\section*{Mean transition time of the four-state oxide defect}

\paragraph{What is being timed.}
A hole trap has two stable states, 1 (neutral) and 2 (positive), and two metastable states, $A$ (positive) and $B$ (neutral). They form a ring, with no direct link between 1 and 2 or between $A$ and $B$:
\begin{equation}
1\underset{r_A}{\overset{a}{\rightleftharpoons}}A\underset{u_A}{\overset{s_A}{\rightleftharpoons}}2,
\qquad
1\underset{r_B}{\overset{b}{\rightleftharpoons}}B\underset{u_B}{\overset{s_B}{\rightleftharpoons}}2 .
\label{eq:ring}
\end{equation}
Upper symbols are rates to the right, lower symbols rates to the left. Two routes with one intermediate state each require four states, so this is the smallest model in which such routes compete. We take the jumps to be a Markov process with eight positive rates that are constant in time, which means fixed bias and temperature.

The capture time $\tau_c$ is defined as the mean time from a start in 1 to the first arrival in 2. Events after that arrival do not affect it, so in computing $\tau_c$ we make state 2 absorbing and drop $u_A$ and $u_B$. For $X=A,B$ we write
\begin{equation}
\Gamma_X=r_X+s_X,\qquad q_X=\frac{s_X}{\Gamma_X}.
\end{equation}
A visit to $X$ lasts $1/\Gamma_X$ on average and ends in state 2 with probability $q_X$.

\paragraph{Why the mean time is an area.}
The probabilities of the three remaining states obey
\begin{equation}
\begin{aligned}
\dot p_1&=-(a+b)p_1+r_Ap_A+r_Bp_B,\\
\dot p_A&=a\,p_1-\Gamma_Ap_A,\\
\dot p_B&=b\,p_1-\Gamma_Bp_B,
\end{aligned}
\label{eq:master}
\end{equation}
with $p_1(0)=1$ and $p_A(0)=p_B(0)=0$. Their sum $S=p_1+p_A+p_B$ is the probability that state 2 has not yet been reached. Adding the three equations gives the density of arrival times,
\begin{equation}
f(t)=-\dot S=s_Ap_A+s_Bp_B .
\label{eq:density}
\end{equation}
State 2 can be reached from each of the three states, so within a fixed interval $t_0$ it is reached with a probability of at least some $\delta>0$, whatever the start. Hence $S(mt_0)\le(1-\delta)^m$ for integer $m$, and $tS(t)$ tends to zero. Integration by parts then leaves no boundary term:
\begin{equation}
\tau_c=\int_0^\infty t\,f(t)\,dt=\int_0^\infty S(t)\,dt .
\label{eq:area}
\end{equation}

\paragraph{A case that can be solved at all times.}
Let the two intermediate states have the same total exit rate, $\Gamma_A=\Gamma_B=\Gamma$, while $q_A$ and $q_B$ may differ. Then $p_A/a$ and $p_B/b$ obey the same equation with the same initial value, so they are one function $y(t)$, and $p_1=\dot y+\Gamma y$. Inserting this in the first line of \eqref{eq:master} gives
\begin{equation}
\ddot y+c_1\dot y+c_0y=0,\qquad c_1=a+b+\Gamma,\qquad c_0=as_A+bs_B,
\end{equation}
with $y(0)=0$ and $\dot y(0)=1$. The two decay rates are
\begin{equation}
\lambda_\pm=\tfrac12\Bigl(c_1\pm\sqrt{c_1^2-4c_0}\Bigr).
\end{equation}
They are real, positive and distinct, because $0<c_0<(a+b)\Gamma\le c_1^2/4$. With $f=c_0y$ and $S=\dot y+c_1y$ the solution is
\begin{equation}
f(t)=\lambda_+\lambda_-\frac{e^{-\lambda_-t}-e^{-\lambda_+t}}{\lambda_+-\lambda_-},
\qquad
S(t)=\frac{\lambda_+e^{-\lambda_-t}-\lambda_-e^{-\lambda_+t}}{\lambda_+-\lambda_-}.
\label{eq:solution}
\end{equation}
In the area \eqref{eq:area} the square root cancels:
\begin{equation}
\tau_c=\frac1{\lambda_-}+\frac1{\lambda_+}=\frac{c_1}{c_0}=\frac{a+b+\Gamma}{as_A+bs_B}.
\label{eq:small}
\end{equation}

\paragraph{The inverse mean time is not a decay rate.}
Take the assumed rates $a=4$, $b=2$, $r_A=1$, $s_A=4$, $r_B=4$ and $s_B=1$, all in s$^{-1}$, for which $\Gamma=5$~s$^{-1}$. They give $\lambda_-=2$~s$^{-1}$ and $\lambda_+=9$~s$^{-1}$, hence $\tau_c=0.611$~s. This exceeds the time constant $1/\lambda_-=0.500$~s of the tail of $S$. The density in \eqref{eq:solution} vanishes at $t=0$ and is the convolution of two exponential densities with rates $\lambda_\pm$. Its variance is therefore $\lambda_-^{-2}+\lambda_+^{-2}$, and its standard deviation of $0.512$~s is less than the mean, whereas the two coincide for a single exponential.

\paragraph{Arbitrary rates need no eigenvalues.}
We now drop the condition $\Gamma_A=\Gamma_B$. Let $\theta_i=\int_0^\infty p_i\,dt$ be the mean total time spent in state $i$ before arrival. Both $p_A$ and $p_B$ vanish at $t=0$ and as $t\to\infty$, so integrating the last two lines of \eqref{eq:master} gives
\begin{equation}
\theta_A=n_A\theta_1,\quad \theta_B=n_B\theta_1,\qquad n_A=\frac{a}{\Gamma_A},\quad n_B=\frac{b}{\Gamma_B}.
\end{equation}
The density \eqref{eq:density} integrates to one, so $s_A\theta_A+s_B\theta_B=1$. This fixes $\theta_1=1/J$ with $J=aq_A+bq_B$. By \eqref{eq:area}, $\tau_c=\theta_1+\theta_A+\theta_B=D/J$ with $D=1+n_A+n_B$, that is,
\begin{equation}
\boxed{\;\frac1{\tau_c}=\frac{\dfrac{as_A}{r_A+s_A}+\dfrac{bs_B}{r_B+s_B}}{1+\dfrac{a}{r_A+s_A}+\dfrac{b}{r_B+s_B}}\;}
\label{eq:main}
\end{equation}
The derivation sets the integrals of $\dot p_A$ and $\dot p_B$ to zero, not the derivatives themselves. It therefore holds for any positive constant rates on the ring \eqref{eq:ring}, with no separation into fast and slow steps.

The numerator $J$ is the rate of successful departures per unit time spent in state 1. The denominator $D$ is the ratio of the whole waiting time to the time spent in state 1.

\paragraph{The small model against the general statement.}
For $\Gamma_A=\Gamma_B=\Gamma$ we have $J=c_0/\Gamma$ and $D=c_1/\Gamma$, so \eqref{eq:main} reproduces \eqref{eq:small}. With the rates above, $\theta_1=0.278$~s, $\theta_A=0.222$~s and $\theta_B=0.111$~s. Their sum, $0.611$~s, is the value found from the two decay rates. Omitting the denominator would make the time too short by the factor $D=2.20$.

The same integration applies to any finite set of states from each of which the target can be reached. If their probabilities form a column $\mathbf p$ with $\dot{\mathbf p}=-M\mathbf p$, then $M\boldsymbol\theta=\mathbf p(0)$, and the mean time is the sum of the entries of $M^{-1}\mathbf p(0)$. For the ring, in the order $1,A,B$,
\begin{equation}
M=\begin{pmatrix}a+b&-r_A&-r_B\\-a&\Gamma_A&0\\-b&0&\Gamma_B\end{pmatrix},
\qquad
\boldsymbol\theta=\frac{1}{as_A\Gamma_B+bs_B\Gamma_A}\begin{pmatrix}\Gamma_A\Gamma_B\\a\Gamma_B\\b\Gamma_A\end{pmatrix},
\end{equation}
and the sum of the entries of $\boldsymbol\theta$ is again $D/J$.

\paragraph{The rates of the two routes do not add.}
Setting $b=0$ or $a=0$ in \eqref{eq:main} gives the times for each route alone,
\begin{equation}
\tau_A=\frac{a+\Gamma_A}{as_A},\qquad \tau_B=\frac{b+\Gamma_B}{bs_B}.
\end{equation}
Since $aq_A=(1+n_A)/\tau_A$, and likewise for $B$, the full result can be written
\begin{equation}
\frac1{\tau_c}=\Bigl(1-\frac{n_B}{D}\Bigr)\frac1{\tau_A}+\Bigl(1-\frac{n_A}{D}\Bigr)\frac1{\tau_B}.
\end{equation}
Each route is weighted by the fraction of the waiting time that is not spent in the intermediate state of the other. Thus $1/\tau_c$ falls short of $1/\tau_A+1/\tau_B$, by a fraction of that sum no larger than $\max(n_A,n_B)/D$. In the example $\tau_A=0.562$~s and $\tau_B=3.50$~s, and adding their inverses would give a time of $0.485$~s in place of $0.611$~s.

In this example $\tau_c$ even exceeds $\tau_A$. The condition for this follows from
\begin{equation}
\frac1{\tau_c}-\frac1{\tau_A}=\frac{n_B}{D}\Bigl(s_B-\frac1{\tau_A}\Bigr):
\end{equation}
opening route $B$ delays capture precisely when $s_B<1/\tau_A$.

\paragraph{Emission is the same problem read backwards.}
The emission time $\tau_e$ is the mean time from a start in 2 to the first arrival in 1. In \eqref{eq:main} we replace $a$ by $u_A$ and $b$ by $u_B$, and exchange $r_X$ with $s_X$. The $\Gamma_X$ are unchanged and $q_X$ becomes $1-q_X$, so
\begin{equation}
\frac1{\tau_e}=\frac{u_A(1-q_A)+u_B(1-q_B)}{1+\eta},\qquad \eta=\frac{u_A}{\Gamma_A}+\frac{u_B}{\Gamma_B}.
\label{eq:emission}
\end{equation}

\paragraph{What detailed balance adds.}
Let $E_i$ be the energy of defect and hole reservoir together in state $i$, and $w_i=e^{-E_i/k_{\mathrm B}T}$. Suppose that the rates obey detailed balance: $w_1a=w_Ar_A$, $w_1b=w_Br_B$ and $w_2u_X=w_Xs_X$. Then $w_1$ times the numerator of \eqref{eq:main} and $w_2$ times the numerator of \eqref{eq:emission} both equal $\sum_Xw_Xr_Xs_X/\Gamma_X$. It follows that
\begin{equation}
\frac{\tau_c}{\tau_e}=e^{(E_2-E_1)/k_{\mathrm B}T}\,\frac{D}{1+\eta}.
\label{eq:ratio}
\end{equation}
The ratio of the two times is the Boltzmann factor of the stable states, corrected for the time spent in the metastable ones. Moreover $w_1D=w_1+\sum_X(1-q_X)w_X$ and $w_2(1+\eta)=w_2+\sum_Xq_Xw_X$, which add up to the sum of all four weights. With the equilibrium probabilities $\pi_i=w_i/\sum_jw_j$,
\begin{equation}
\frac{\tau_e}{\tau_c+\tau_e}=\pi_2+q_A\pi_A+q_B\pi_B .
\end{equation}
This fraction counts each metastable state with its probability of ending in state 2, whereas the probability of being charged is $\pi_2+\pi_A$.

\paragraph{Where the bias enters.}
Consider a model trap at depth $d$ in a SiO$_2$ gate oxide with uniform field $F$. We assume that the field lowers both positive states, and the barrier between them, by $x=eFd$, with $e$ the elementary charge:
\begin{equation}
E_1=0,\quad E_A=\varepsilon_A-x,\quad E_2=\varepsilon_2-x,\quad E_B=\varepsilon_B .
\end{equation}
A step that changes the charge, with energy change $\Delta E$, is modelled as classical passage over the crossing of two parabolas $\Lambda z^2$ and $\Lambda(z-1)^2+\Delta E$, where $z$ is a configuration coordinate and $\Lambda$ the relaxation energy. They cross at $z=(\Lambda+\Delta E)/2\Lambda$, so with a constant prefactor $\nu$ the rate is
\begin{equation}
k(\Delta E)=\nu\exp\Bigl[-\frac{(\Lambda+\Delta E)^2}{4\Lambda k_{\mathrm B}T}\Bigr].
\end{equation}
This gives $a=k(E_A)$, $r_A=k(-E_A)$, $u_B=k(E_B-E_2)$ and $s_B=k(E_2-E_B)$. The steps that keep the charge have barriers $W_A$ for $A\to2$ and $W_B$ for $B\to1$:
\begin{equation}
\begin{aligned}
s_A&=\nu e^{-W_A/k_{\mathrm B}T},& u_A&=\nu e^{-(W_A+\varepsilon_A-\varepsilon_2)/k_{\mathrm B}T},\\
r_B&=\nu e^{-W_B/k_{\mathrm B}T},& b&=\nu e^{-(W_B+\varepsilon_B)/k_{\mathrm B}T}.
\end{aligned}
\end{equation}
These four rates contain no field. All eight obey detailed balance, since $k(\Delta E)/k(-\Delta E)=e^{-\Delta E/k_{\mathrm B}T}$.

\paragraph{What makes a trap fixed.}
We call a trap fixed when its emission time is almost independent of the field. Dividing \eqref{eq:emission} by the field-independent rate $u_A$ and inverting gives
\begin{equation}
u_A\tau_e=\frac{1+\eta}{1-q_A+\beta},\qquad \beta=\frac{u_B(1-q_B)}{u_A},
\end{equation}
and therefore
\begin{equation}
|u_A\tau_e-1|\le\frac{\eta+q_A+\beta}{1-q_A}.
\end{equation}
Three conditions thus suffice to hold $\tau_e$ near $1/u_A$ over a range of fields. A defect that has reached $A$ must seldom fall back to 2 ($q_A\ll1$), route $B$ must carry little flux ($\beta\ll1$), and little time must be spent in the metastable states ($\eta\ll1$). The structural step $2\to A$ then sets the emission time, although the hole leaves in the field-dependent step $A\to1$.

\paragraph{A fixed trap in numbers.}
We take $T=400$~K and the assumed parameters $d=1$~nm, $\nu=1.0 \times 10^{12}$~s$^{-1}$, $\Lambda=1.6$~eV, $\varepsilon_A=0.7$~eV, $\varepsilon_2=0.3$~eV, $\varepsilon_B=0.9$~eV, $W_A=0.5$~eV and $W_B=0.4$~eV. The results are those of this model, in which $1/u_A=0.219$~s. The last row, $\tau_e^{*}$, is the emission time when $\varepsilon_B$ is lowered to an assumed $0.4$~eV with the other parameters kept.

\begin{center}
\begin{tabular}{lcccc}
\hline
$F$ (MV/cm) & $1$ & $3$ & $5$ & $7$\\
\hline
$\tau_c$ (s) & $72.1$ & $0.219$ & $6.64 \times 10^{-4}$ & $4.10 \times 10^{-6}$\\
$\tau_e$ (s) & $0.2179$ & $0.2186$ & $0.2193$ & $0.2305$\\
$q_A$ & $4.7 \times 10^{-5}$ & $3.4 \times 10^{-4}$ & $0.0036$ & $0.052$\\
$\beta$ & $0.0030$ & $9.1 \times 10^{-6}$ & $2.8 \times 10^{-8}$ & $8.3 \times 10^{-11}$\\
$\eta$ & $1.9 \times 10^{-9}$ & $3.1 \times 10^{-9}$ & $3.3 \times 10^{-8}$ & $4.8 \times 10^{-7}$\\
$\tau_e^{*}$ (s) & $3.88 \times 10^{-5}$ & $0.0115$ & $0.208$ & $0.230$\\
\hline
\end{tabular}
\end{center}

From the lowest to the highest field, $\tau_e$ rises by $5.8$\,\%, while $\tau_c$ falls by a factor of $1.76 \times 10^{7}$. At the lowest field $\beta$ is the largest of the three corrections, and $\tau_e$ lies below $1/u_A$. At the highest field $q_A$ is the largest, and $\tau_e$ lies above it.

With $\tau_e$ nearly constant, \eqref{eq:ratio} places the field dependence of the Boltzmann factor in $\tau_c$. At the highest field $E_A=E_1$, so $a=r_A$ and $n_A=1-q_A$. There $D=1.95$, and the numerator of \eqref{eq:main} alone would underestimate the capture time by this factor.

Lowering $\varepsilon_B$ leaves $u_A$ and $q_A$ unchanged but raises $\beta$ at the lowest field to $5700$. Emission there then runs mainly through $B$, and $\tau_e^{*}$ changes by a factor of $5900$ across the table. The first parameter set therefore describes a fixed trap because its high state $B$ suppresses the second route.

Suppressing route $B$ is what holds the emission time fixed, as the figure shows by following \eqref{eq:main} and \eqref{eq:emission} across the fields of the table at $T=400$~K. With $\varepsilon_B=0.9$~eV, $\tau_c$ falls steeply while $\tau_e$ stays close to $1/u_A=0.219$~s. With $\varepsilon_B=0.4$~eV and the other parameters kept, $\tau_e^{*}$ lies far below this plateau at low field and approaches it only near $5$~MV/cm, where the field has made emission through $B$ slower than the step $2\to A$.

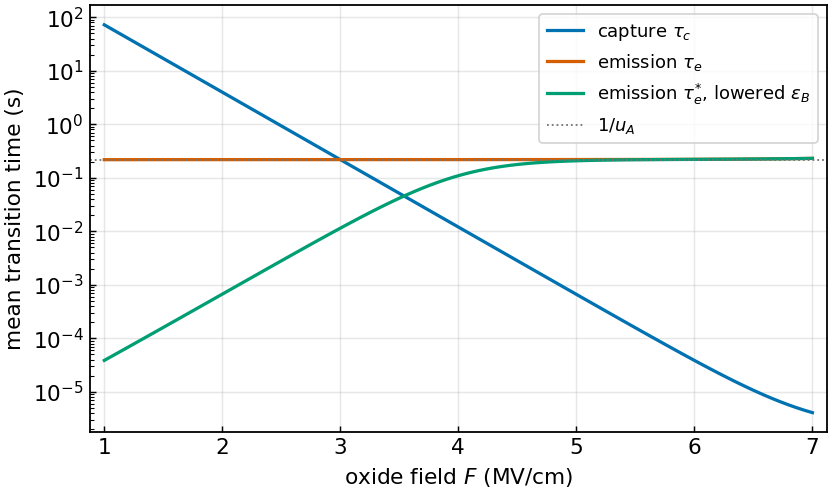

